# The least-action tunnelling path in a quartic double well

## Problem

A hydrogen atom at a model defect in a gate oxide moves in a plane while the surrounding atoms are held fixed. Its mass, $\mu$ = 1.008 amu, is the same in both directions. The assumed potential is

$$V=V_0\,U(X,Y),\qquad U=(X^2+Y^2-1)^2+\eta Y^2,\qquad X=\frac xa,\quad Y=\frac ya, \tag{1}$$

with the assumed parameters $V_0$ = 0.4 eV, $a$ = 0.8 Å and $\eta$ = 0.6. All numbers below belong to this model, and its formulas are derived for $0<\eta<1$. Multiplied out,

$$U=(X^2-1)^2+2X^2Y^2+Y^4-(2-\eta)Y^2 .$$

This is a quartic double well in $X$, joined to the coordinate $Y$ by the symmetric coupling $2X^2Y^2$. The minima lie at $(X,Y)=(\pm1,0)$, where $V=0$.

For a path with arc length $l$ through the region $V\ge E$, the action exponent of one passage is

$$\theta=\frac1\hbar\int p\,dl,\qquad p=\sqrt{2\mu(V-E)} . \tag{2}$$

Call $e^{-2\theta}$ the tunnelling factor. The least-action (LA) path is the piecewise smooth path with the smallest $\theta$ between given end points. In the numerical work take $E=0$ and the two minima as end points.

**(a)** Derive the curvature of a path on which $\theta$ is stationary, and give its mechanical meaning.

**(b)** Find the minimum-energy path (MEP) and a curved stationary path. Check the curvature of each at its midpoint.

**(c)** Compute $\theta$ along these two paths and along the straight line, and prove which path has the least action.

**(d)** Replace hydrogen by deuterium, of mass 2.014 amu.

## Solution, with comments in the margin

### (a) The stationary path

**On what is varied.** Take a twice differentiable path with $V>E$ between its ends. Let $\mathbf t$ be its unit tangent and $\mathbf n$ the unit normal pointing to the centre of curvature, so that

$$\frac{d\mathbf t}{dl}=\kappa\,\mathbf n,\qquad \frac{d\mathbf n}{dl}=-\kappa\,\mathbf t,\qquad \kappa\ge0 .$$

Where $\kappa=0$, either normal serves. Sliding points along the path leaves the curve unchanged, so it suffices to displace them by $\xi(l)\,\mathbf n$, with $\xi$ small and zero near the ends. The derivative of the displaced position with respect to $l$ is $(1-\kappa\xi)\,\mathbf t+\xi'\,\mathbf n$. To first order the length element therefore becomes $(1-\kappa\xi)\,dl$, while $p$ becomes $p+\xi\,\mathbf n\cdot\nabla p$.

**On the factor 2.** The square root in (2) gives $\nabla p/p=\nabla V/[2(V-E)]$. Adding the change of $p$ to the change of length yields

$$\delta\theta=\frac1\hbar\int p\left[\frac{\mathbf n\cdot\nabla V}{2(V-E)}-\kappa\right]\xi\,dl . \tag{3}$$

This vanishes for every $\xi$ if and only if the bracket vanishes along the path:

$$\kappa=\frac{\mathbf n\cdot\nabla V}{2(V-E)},\qquad\text{so that}\qquad \kappa=\frac{|\nabla_\perp V|}{2(V-E)} . \tag{4}$$

Here $\nabla_\perp V=(\mathbf n\cdot\nabla V)\,\mathbf n$ is the part of the gradient normal to the path. The right side is an energy per length divided by an energy, which is an inverse length.

**On the sign hidden by the modulus.** The first form of (4) requires $\mathbf n\cdot\nabla V>0$ wherever the path bends. The centre of curvature lies on the uphill side. A small step towards it shortens the path and raises the potential, and on a stationary path the two effects on $\theta$ cancel.

**On the inverted potential.** Equation (4) is the normal component of

$$\frac{d}{dl}(p\,\mathbf t)=\nabla p ,$$

whose tangential component is the identity $dp/dl=\mathbf t\cdot\nabla p$. Introduce a time $\tau$ by $\mu\,dl/d\tau=p$. Then $\mu\,d\mathbf r/d\tau=p\,\mathbf t$, and since $p\nabla p=\mu\nabla V$,

$$\mu\frac{d^2\mathbf r}{d\tau^2}=+\nabla V,\qquad \frac\mu2\left|\frac{d\mathbf r}{d\tau}\right|^2-V=-E . \tag{5}$$

The stationary path is thus a Newtonian trajectory of energy $-E$ in the potential $-V$. Its kinetic energy is $V-E$, and (4) says that mass times speed squared times curvature equals the normal force.

**On why a curved MEP fails.** The MEP is the path of steepest descent from a saddle point to the two minima, in coordinates with a common mass. Its tangent is parallel to $\nabla V$, so $\mathbf n\cdot\nabla V=0$ on it, and (3) reduces to

$$\delta\theta_{\rm MEP}=-\frac1\hbar\int p\,\kappa\,\xi\,dl . \tag{6}$$

If $\kappa>0$ on some stretch with $V>E$, a displacement $\xi>0$ on that stretch lowers $\theta$. The length falls in first order, whereas the potential changes in second order. A curved MEP is therefore neither stationary nor least.

### (b) The paths of the model

**On the landscape.** The gradient of (1) is

$$\frac{\partial U}{\partial X}=4X(X^2+Y^2-1),\qquad \frac{\partial U}{\partial Y}=4Y(X^2+Y^2-1)+2\eta Y .$$

Besides the minima, it vanishes at the origin, a maximum with $U=1$, and at $X=0$, $Y=\pm\sqrt{1-\eta/2}$. At the latter points the mixed derivative is zero, $U_{XX}=-2\eta$ and $U_{YY}=8-4\eta$. They are saddles of height

$V_0\,\eta\,(1-\eta/4)$ = 0.204 eV.

Every path has a mirror image under $Y\to-Y$ with the same action, so we work with the upper one.

**On one family that holds all three paths.** Consider the half ellipses

$$X=\cos\varphi,\qquad Y=b\sin\varphi,\qquad 0\le\varphi\le\pi,\qquad 0\le b\le1 ,$$

which join the minima; $b=0$ is the straight line. Abbreviate

$$\varepsilon=1-b^2,\qquad D=\sqrt{1-\varepsilon X^2},\qquad G=\varepsilon^2(1-X^2)+\eta(1-\varepsilon).$$

Differentiating the position with respect to $\varphi$ gives

$$dl=aD\,d\varphi,\qquad \mathbf n=-\frac{(b\cos\varphi,\ \sin\varphi)}{D},\qquad \kappa=\frac{b}{aD^3} . \tag{7}$$

On the ellipse $X^2+Y^2-1=-\varepsilon\sin^2\varphi$. Inserting this into the potential and its gradient gives

$$V=V_0\,G\sin^2\varphi,\qquad \mathbf n\cdot\nabla V=\frac{V_0}{a}\,\frac{2b\,(2\varepsilon-\eta)\sin^2\varphi}{D} . \tag{8}$$

Both $G$ and $\sin^2\varphi$ fall as $X^2$ grows, so each path has its highest potential at the midpoint $X=0$.

**On locating the MEP.** By (8), the normal gradient vanishes along the whole ellipse when $\varepsilon=\eta/2$. This ellipse passes through the saddle and descends along the gradient to both minima. It is the MEP, with

$b_{\rm MEP}=\sqrt{1-\eta/2}$ = 0.837.

**On locating the stationary path.** Equations (7) and (8), together with the factorisation $G-(2\varepsilon-\eta)D^2=(\eta-\varepsilon)(2-\varepsilon-\varepsilon X^2)$, give at $E=0$

$$\kappa-\frac{\mathbf n\cdot\nabla V}{2V}=\frac{b\,(\eta-\varepsilon)(2-\varepsilon-\varepsilon X^2)}{aD^3G} . \tag{9}$$

For $b>0$ the last bracket in the numerator is positive. A curved member of the family therefore satisfies (4) when $\varepsilon=\eta$, and then does so at every point between the wells. It is stationary against all small displacements, including those that leave the family. Part (c) proves it least, so we label it LA:

$b_{\rm LA}=\sqrt{1-\eta}$ = 0.632.

At the midpoint it passes inside the saddle by $a(b_{\rm MEP}-b_{\rm LA})$ = 0.163 Å.

**On checking the curvature with units.** At the midpoint $D=1$, so the geometry of the LA ellipse gives

$\kappa=b_{\rm LA}/a$ = 0.791 Å⁻¹.

At the same point (8) gives $V=\eta V_0$ = 0.240 eV and $|\nabla_\perp V|=2b_{\rm LA}\eta V_0/a$ = 0.379 eV/Å. The right side of (4) is

(0.379 eV/Å) / (2 × 0.240 eV) = 0.791 Å⁻¹,

in agreement. At the midpoint of the MEP the curvature is $b_{\rm MEP}/a$ = 1.05 Å⁻¹, while the right side of (4) is zero.

**On the ends, where (4) reads 0/0.** Both expressions in (8) contain $\sin^2\varphi$, which cancels in their ratio. At the wells $D=b$, so the curvature of the LA path tends to the finite value $1/(ab_{\rm LA}^2)$ = 3.125 Å⁻¹. The motion along it is

$$X=\tanh\omega\tau,\qquad Y=\frac{\sqrt{1-\eta}}{\cosh\omega\tau},\qquad \omega=\sqrt{\frac{2\eta V_0}{\mu a^2}} ,$$

as substitution into (5) confirms. Here $\omega$ = 8.47 × 10¹³ s⁻¹, and the wells are approached as $\tau\to\pm\infty$.

### (c) The actions

**On separating the units from the shape.** Insert (7) and (8) into (2) and use $|dX|=\sin\varphi\,d\varphi$:

$$\theta=\Theta\,J,\qquad \Theta=\frac{a\sqrt{2\mu V_0}}{\hbar},\qquad J(b)=\int_{-1}^{1}\sqrt G\,D\,dX . \tag{10}$$

With $\mu$ = 1.674 × 10⁻²⁷ kg and $V_0$ = 6.409 × 10⁻²⁰ J, the wavenumber $\sqrt{2\mu V_0}/\hbar$ is 13.89 Å⁻¹. Multiplying by $a$ = 0.8 Å gives the pure number $\Theta$ = 11.11.

On the straight line $\varepsilon=1$ and $G=D^2=1-X^2$. On the LA path $G=\eta D^2$. On the MEP $G=(\eta/2)(2-\eta/2-\eta X^2/2)$. Hence

$$J_{\rm straight}=\frac43,\qquad J_{\rm LA}=\sqrt\eta\int_{-1}^1(1-\eta X^2)\,dX=2\sqrt\eta\left(1-\frac\eta3\right), \tag{11}$$

$$J_{\rm MEP}=\sqrt{\frac\eta2}\int_{-1}^1\sqrt{\left(2-\frac\eta2-\frac\eta2X^2\right)\left(1-\frac\eta2X^2\right)}\;dX . \tag{12}$$

The last integral and the path lengths $a\int_0^\pi D\,d\varphi$ are evaluated by quadrature.

| Path | Length (Å) | Highest $V$ (eV) | $J$ | $\theta$ | $e^{-2\theta}$ |
|---|---|---|---|---|---|
| MEP | 2.31 | 0.204 | 1.314 | 14.60 | 2.1 × 10⁻¹³ |
| LA | 2.08 | 0.240 | 1.239 | 13.77 | 1.1 × 10⁻¹² |
| Straight | 1.60 | 0.400 | 1.333 | 14.82 | 1.4 × 10⁻¹³ |

The LA path lies between the other two both in length and in barrier height, and it has the smallest action. Its tunnelling factor exceeds that of the MEP by a factor of 5.3 and that of the straight line by a factor of 8.1.

**On the first-order gain from leaving the MEP.** A change $\delta b$ displaces the ellipse along its normal by $\xi=-a\sin^2\varphi\,\delta b/D$. Equation (6) then gives

$$\left.\frac{d\theta}{d(ab)}\right|_{\rm MEP}=\frac{\Theta\,b}{a}\int_{-1}^1\frac{\sqrt G\,(1-X^2)}{D^3}\,dX ,$$

which is 12.0 Å⁻¹. The slope is positive: the action falls as soon as the midpoint is moved from the saddle towards the origin.

**On stationary versus least.** The straight line also satisfies (4), because $\kappa=0$ and $\partial V/\partial y=0$ on it. With $\sigma=\sqrt\eta$, however, (11) gives

$$J_{\rm straight}-J_{\rm LA}=\tfrac23(1-\sigma)^2(2+\sigma)>0 .$$

Condition (4) thus does not identify the least action, and a bound over all paths is needed.

The action exponent $\theta=\Theta J(b)$ of (10) is plotted against $b$ for the whole family of half ellipses, for hydrogen at $E=0$ with $\eta$ = 0.6 and $\Theta$ = 11.11. The curve is flat at two places: the straight line, $b=0$, is a local maximum with $\theta$ = 14.82, and $b_{\rm LA}$ = 0.632 is the minimum with $\theta$ = 13.77. The MEP, at $b_{\rm MEP}$ = 0.837, lies on the rising flank and is not stationary.

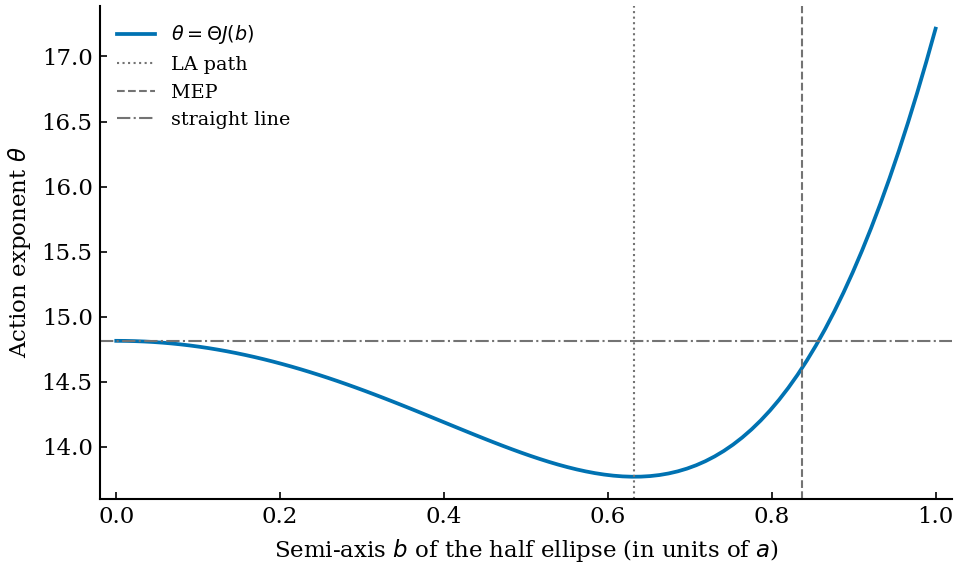

**On the bound over all paths.** In the $(X,Y)$ plane the LA ellipse has its foci at $(\pm\sigma,0)$. Define

$$r_\pm=\sqrt{(X\pm\sigma)^2+Y^2},\qquad u=\frac{r_++r_-}{2},\qquad v=\frac{r_+-r_-}{2} .$$

The triangle inequality gives $u\ge\sigma\ge|v|$. The definitions give $X=uv/\sigma$ and $X^2+Y^2=u^2+v^2-\sigma^2$, and with these (1) becomes

$$U=\frac{(1-u^2)^2(u^2-\sigma^2)+(1-v^2)^2(\sigma^2-v^2)}{u^2-v^2} . \tag{13}$$

Take gradients now with respect to $(X,Y)$. Those of $r_+$ and $r_-$ are unit vectors, and by the cosine rule their scalar product is $(u^2+v^2-2\sigma^2)/(u^2-v^2)$. Therefore

$$|\nabla v|^2=\frac{\sigma^2-v^2}{u^2-v^2} .$$

The function $W=v-v^3/3$ is continuous, and smooth away from the foci. The second term of (13) equals $|\nabla W|^2$ and the first is non-negative, so $\sqrt U\ge|\nabla W|$. Any path from the left well to the right well takes $v$ from $-\sigma$ to $\sigma$, and so

$$J=\int\sqrt U\,\frac{dl}{a}\ \ge\ \int|\nabla W|\,\frac{dl}{a}\ \ge\ W(\sigma)-W(-\sigma)=2\sigma\left(1-\frac{\sigma^2}{3}\right).$$

The ellipse $\varepsilon=\eta$ attains this bound by (11). It is the least-action path, with $\theta_{\rm LA}$ = 13.77.

**On optimising over trial paths.** At a common energy and with common end points, the MEP and the straight line both belong to the set over which $\theta$ is minimised. Consequently

$$\theta_{\rm LA}\le\min(\theta_{\rm MEP},\theta_{\rm straight}) . \tag{14}$$

Optimising the tunnelling by keeping the larger of the two trial factors $e^{-2\theta}$ therefore gives a lower bound on the least-action factor. Which trial path is better depends on the potential. At $\eta$ = 0.6 it is the MEP. For an assumed $\eta$ = 0.8, equations (11) and (12) give $J_{\rm MEP}$ = 1.43, above the straight-line value $4/3$, and $J_{\rm LA}$ = 1.31, below both.

### (d) Deuterium

**On where the mass enters.** The mass is absent from (4). With the same potential, energy and end points, and one mass for both directions, deuterium follows the same paths as hydrogen. By (10), every action is multiplied by $\sqrt{\mu_{\rm D}/\mu_{\rm H}}$ = 1.414, so the least action becomes 19.47.

The ratio of the hydrogen to the deuterium tunnelling factor on a given path is

$$\exp\left[2\theta_{\rm H}\left(\sqrt{\mu_{\rm D}/\mu_{\rm H}}-1\right)\right].$$

It equals 8.8 × 10⁴ on the LA path and 1.8 × 10⁵ on the MEP. Because the excess action of the MEP is scaled by the same square root, using the MEP overstates this isotope ratio by a factor of 2.0.